# Why does an undamped parallel-plate relay pull in below its static pull-in voltage when the voltage is stepped?

I am modelling an electroplated nickel relay armature on a soft suspension. It is a rigid plate of area $A$, held by a linear spring $k$ at a gap $g$ above a fixed electrode. For a slowly raised voltage I balance the spring against the electrostatic force and get a static pull-in voltage $V_{PI}$ at a travel of $g/3$.

Now I release the plate from rest at the full gap and switch the voltage on as an ideal step, with no damping. Which voltage separates "swings and comes back" from "snaps shut"? How far may the plate travel and still return? I would like to see the derivation, including what happens at the threshold itself.

---

## Answer

The threshold is

$$V_d=\sqrt{\frac{k g^3}{4\varepsilon_0 A}}=\sqrt{\frac{27}{32}}\;V_{PI},$$

which is 0.919 $V_{PI}$. Below $V_d$ the plate turns back before it has travelled $g/2$; above $V_d$ it closes the gap. The static calculation asks whether the forces can balance. The step calculation asks whether the plate, which arrives at the balance point with kinetic energy, can still be stopped.

### 1. Premises and conventions

- The plate has mass $m$ and stays parallel to the electrode. Its displacement $x$ is counted from the rest position towards the electrode, so the remaining gap is $g-x$.
- The spring force is $-kx$ over the whole travel.
- The gap is evacuated, with permittivity $\varepsilon_0$. The field is uniform between the plates, and fringing fields are left out.
- There is no damping, and no force acts besides the spring and the electrostatic attraction.
- At $t=0$ the plate is at rest at $x=0$. For all $t>0$ an ideal source holds the voltage at $V>0$.
- "Pull-in" means that the plate reaches $x=g$.

### 2. Equation of motion

The field in the gap is $V/(g-x)$, so each plate carries a surface charge density of magnitude $\sigma=\varepsilon_0V/(g-x)$. The charge on the moving plate feels the field of the other plate, which is $\sigma/(2\varepsilon_0)$. The attraction is therefore

$$F_e=A\,\sigma\,\frac{\sigma}{2\varepsilon_0}=\frac{\varepsilon_0AV^2}{2(g-x)^2}.$$

Newton's second law gives

$$m\ddot x=-kx+\frac{\varepsilon_0AV^2}{2(g-x)^2}.$$

Scale the travel by the gap and the time by the free oscillation of the spring and mass:

$$u=\frac{x}{g},\qquad \tau=\omega_0t,\qquad \omega_0=\sqrt{\frac{k}{m}},\qquad \beta=\frac{\varepsilon_0AV^2}{kg^3}.$$

Dividing the equation of motion by $kg$ leaves one parameter:

$$u''=-u+\frac{\beta}{2(1-u)^2},\qquad u(0)=0,\quad u'(0)=0. \tag{1}$$

A prime on $u$ denotes $d/d\tau$. The mass has dropped out of $\beta$. It sets the time scale, but a threshold in $\beta$ cannot depend on it.

### 3. The static reference

At equilibrium the right side of (1) vanishes, which gives

$$\beta=h(u),\qquad h(u)=2u(1-u)^2.$$

The derivative is $h'(u)=2(1-u)(1-3u)$. On $0<u<1$ the function $h$ thus rises from zero up to $u=1/3$ and then falls back to zero. Its maximum is

$$\beta_{PI}=h(1/3)=\frac{8}{27}.$$

For $0<\beta<8/27$ there are two equilibria, one on each side of $u=1/3$. To find which is stable, differentiate the net force in (1) with respect to $u$ and insert $\beta=h(u)$:

$$-1+\frac{\beta}{(1-u)^3}=-1+\frac{2u}{1-u}=\frac{3u-1}{1-u}.$$

This is negative for $u<1/3$, where the net force restores the plate. It is positive for $u>1/3$, where the net force drives the plate away. The inner equilibrium is stable and the outer one unstable. They merge at $\beta_{PI}$, and above it no equilibrium is left. Undoing the scaling gives your static pull-in voltage:

$$V_{PI}=\sqrt{\frac{8kg^3}{27\varepsilon_0A}}.$$

### 4. Energy balance after the step

Multiply (1) by $2u'$. Both sides are then total derivatives with respect to $\tau$. Integrating from the start, where $u=u'=0$, gives

$$u'^2=\beta\left(\frac{1}{1-u}-1\right)-u^2=\frac{\beta u}{1-u}-u^2. \tag{2}$$

The first term on the right is the scaled work of the electrostatic force, and $u^2$ is the scaled energy stored in the spring.

The same balance follows from the energy delivered by the source. The capacitance is $C=\varepsilon_0A/(g-x)$. While the plate moves at fixed $V$, the source delivers $V\,\Delta Q=V^2\Delta C$, and the field energy rises by $V^2\Delta C/2$. The other half is mechanical work:

$$\frac{V^2}{2}\Delta C=\frac{\varepsilon_0AV^2}{2}\left(\frac{1}{g-x}-\frac1g\right).$$

Divided by $kg^2/2$, this is the first term of (2).

Now put the right side of (2) over a common denominator:

$$u'^2=\frac{u\,\bigl[\beta-u(1-u)\bigr]}{1-u}. \tag{3}$$

For $0<u<1$ the factors $u$ and $1-u$ are positive, so the sign is decided by the bracket. The plate can stop at a travel $u>0$ if and only if

$$u(1-u)=\beta. \tag{4}$$

The left side of (4) is a parabola with its maximum $1/4$ at $u=1/2$. This maximum separates three cases.

### 5. The three cases

**Case $\beta<1/4$: the plate returns.** Equation (4) has two roots,

$$u_\pm=\frac{1\pm\sqrt{1-4\beta}}{2},$$

and the bracket in (3) equals $(u_--u)(u_+-u)$. At $u=0$ the net force is $\beta/2>0$, so the plate sets off towards the electrode. Its speed does not vanish between $0$ and $u_-$. The time to reach $u_-$ is the integral of $1/u'$, whose integrand diverges as an inverse square root at both ends. Such singularities are integrable, so the plate arrives in finite time.

At $u_-$ the speed is zero. Inserting $\beta=u_-(1-u_-)$ into the net force of (1) gives

$$u''=\frac{u_-}{2(1-u_-)}-u_-=-\frac{u_-(1-2u_-)}{2(1-u_-)}<0,$$

because $u_-<1/2$. The plate is pushed back, retraces its path to $u=0$, stops there and starts again. The motion is periodic, with peak travel $gu_-<g/2$.

**Case $\beta=1/4$: the separatrix.** The two roots merge at $u=1/2$, and (3) becomes

$$u'^2=\frac{u\,(1/2-u)^2}{1-u}.$$

The time needed to reach a travel $u<1/2$ is

$$\tau(u)=\int_0^u\sqrt{\frac{1-s}{s}}\;\frac{ds}{1/2-s}\;>\;\int_0^u\frac{ds}{1/2-s}=\ln\frac{1}{1-2u}.$$

The inequality holds because $(1-s)/s>1$ for $s<1/2$. The bound grows without limit as $u\to1/2$. The plate creeps towards $g/2$ but does not reach it in finite time, and it neither returns nor pulls in.

**Case $\beta>1/4$: pull-in.** Now $\beta-u(1-u)\ge\beta-1/4>0$ over the whole gap. The speed does not vanish for $0<u<1$, so the plate keeps moving towards the electrode. The time to contact is

$$\tau_c=\int_0^1\sqrt{\frac{1-u}{u\,[\beta-u(1-u)]}}\;du\;\le\;\frac{1}{\sqrt{\beta-1/4}}\int_0^1\sqrt{\frac{1-u}{u}}\;du=\frac{\pi}{2\sqrt{\beta-1/4}}. \tag{5}$$

The last integral equals $\pi/2$, as the substitution $u=\sin^2\theta$ shows. The bound is finite, so contact occurs after a finite time.

### 6. Threshold voltage and peak travel

The threshold is $\beta_d=1/4$. With the definition of $\beta$,

$$\boxed{V_d=\sqrt{\frac{kg^3}{4\varepsilon_0A}}},\qquad \frac{V_d}{V_{PI}}=\sqrt{\frac{\beta_d}{\beta_{PI}}}=\sqrt{\frac14\cdot\frac{27}{8}}=\sqrt{\frac{27}{32}}.$$

Since $4\beta=V^2/V_d^2$, the peak travel below the threshold is

$$x_{\max}=\frac g2\left(1-\sqrt{1-\frac{V^2}{V_d^2}}\right),\qquad V<V_d. \tag{6}$$

It rises with $V$ and tends to $g/2$ as $V\to V_d$ from below. This is the sense in which $g/2$ is the critical travel.

### 7. How this fits with the static limit of $g/3$

Your plate may swing past $g/3$ and still return. The travel $g/3$ limits the stable resting positions, whereas $g/2$ limits the turning points.

The two descriptions meet at the unstable equilibrium. Write the potential energy at fixed voltage, divided by $kg^2$, as

$$\Phi(u)=\frac{u^2}{2}-\frac{\beta u}{2(1-u)}.$$

The plate starts at rest with $\Phi=0$. The unstable equilibrium is the top of a barrier in $\Phi$, and at the threshold this top is level with the start. This gives two conditions:

$$\Phi=0:\ \beta=u(1-u),\qquad \Phi'=0:\ \beta=2u(1-u)^2.$$

Dividing the second by the first gives $1=2(1-u)$, so $u=1/2$ and $\beta=1/4$, as before.

Travel $u$ runs across the whole gap, and the two curves give the $\beta$ at which the forces balance and the $\beta$ at which the energy balance after the step allows zero speed. The zero-speed curve peaks at $\beta_d=1/4$, below the static maximum $\beta_{PI}=8/27$. At this peak, $u=1/2$, it crosses the falling, unstable branch of the equilibrium curve.

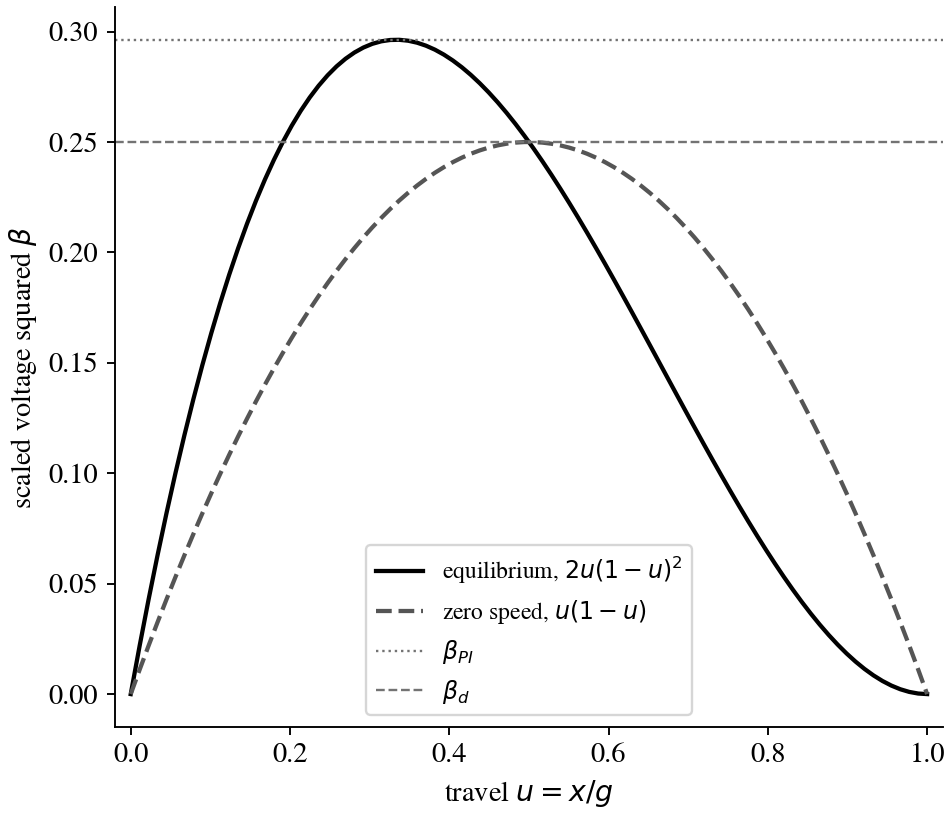

At the same voltage a stable equilibrium still exists. For $\beta=1/4$ the static condition factorises as

$$u(1-u)^2-\frac18=\left(u-\frac12\right)\left(u^2-\frac32u+\frac14\right)=0.$$

The stable root is $u=(3-\sqrt5)/4$, or 0.191 of the gap. In the window $V_d<V<V_{PI}$ the plate therefore has a stable place to rest, but after a step it runs through that place and over the barrier.

### 8. Numerical illustration: a nickel armature

Take a square armature of side 200 µm at a gap of 3 µm in vacuum. It hangs on four equal nickel beams, each 300 µm long, 20 µm wide and 3 µm thick in the direction of motion.

**Young's modulus.** The compiled room-temperature constants of fcc nickel (listed by Blaschke) are $C_{11}=$ 248.1 GPa, $C_{12}=$ 154.9 GPa and $C_{44}=$ 124.2 GPa. The model assumes that the plated metal is an untextured, pore-free polycrystal whose shear modulus $G$ is the Hill mean of the Voigt and Reuss values:

$$K=\frac{C_{11}+2C_{12}}{3},\quad G_V=\frac{C_{11}-C_{12}+3C_{44}}{5},\quad G_R=\frac{5(C_{11}-C_{12})C_{44}}{4C_{44}+3(C_{11}-C_{12})}.$$

These give $K=$ 186 GPa and $G=(G_V+G_R)/2=$ 83.9 GPa. Young's modulus is then $E=3KG/(K+G/3)=$ 219 GPa.

**Spring constant.** Assume that each beam is held against rotation at both ends, carries no axial force and bends as a linear Euler–Bernoulli beam. An end force $P$ then produces the bending moment $P(L/2-z)$ at position $z$ along the length $L$. Its integral over the beam vanishes, as equal end slopes require. With the second moment of area $I=wt^3/12$ for width $w$ and thickness $t$, Castigliano's theorem gives the deflection

$$\delta=\frac{P}{EI}\int_0^L\left(\frac L2-z\right)^2dz=\frac{PL^3}{12EI}=\frac{PL^3}{Ewt^3}.$$

Four beams act in parallel, so $k=4Ewt^3/L^3=$ 17.5 N/m.

**Voltages.** The formulas above yield

- static pull-in: $V_{PI}=$ 19.9 V,
- step pull-in: $V_d=$ 18.3 V.

**Two steps compared.** One step lies below $V_d$ and the other lies between $V_d$ and $V_{PI}$. The stable equilibrium is the root of $\beta=2u(1-u)^2$ below $u=1/3$.

| Step voltage | Stable equilibrium at | Motion after the step |
|---|---|---|
| 16 V | 0.376 µm | swings out to 0.777 µm and returns |
| 19 V | 0.677 µm | closes the full gap |

For the higher step, (5) gives contact after 0.828 free periods $2\pi/\omega_0$, whatever the armature's mass. Static balance alone would have placed this voltage on the safe side. These numbers belong to the model with the assumed polycrystal average and beam supports; for this armature, an undamped step must stay below 18.3 V if the gap is to remain open.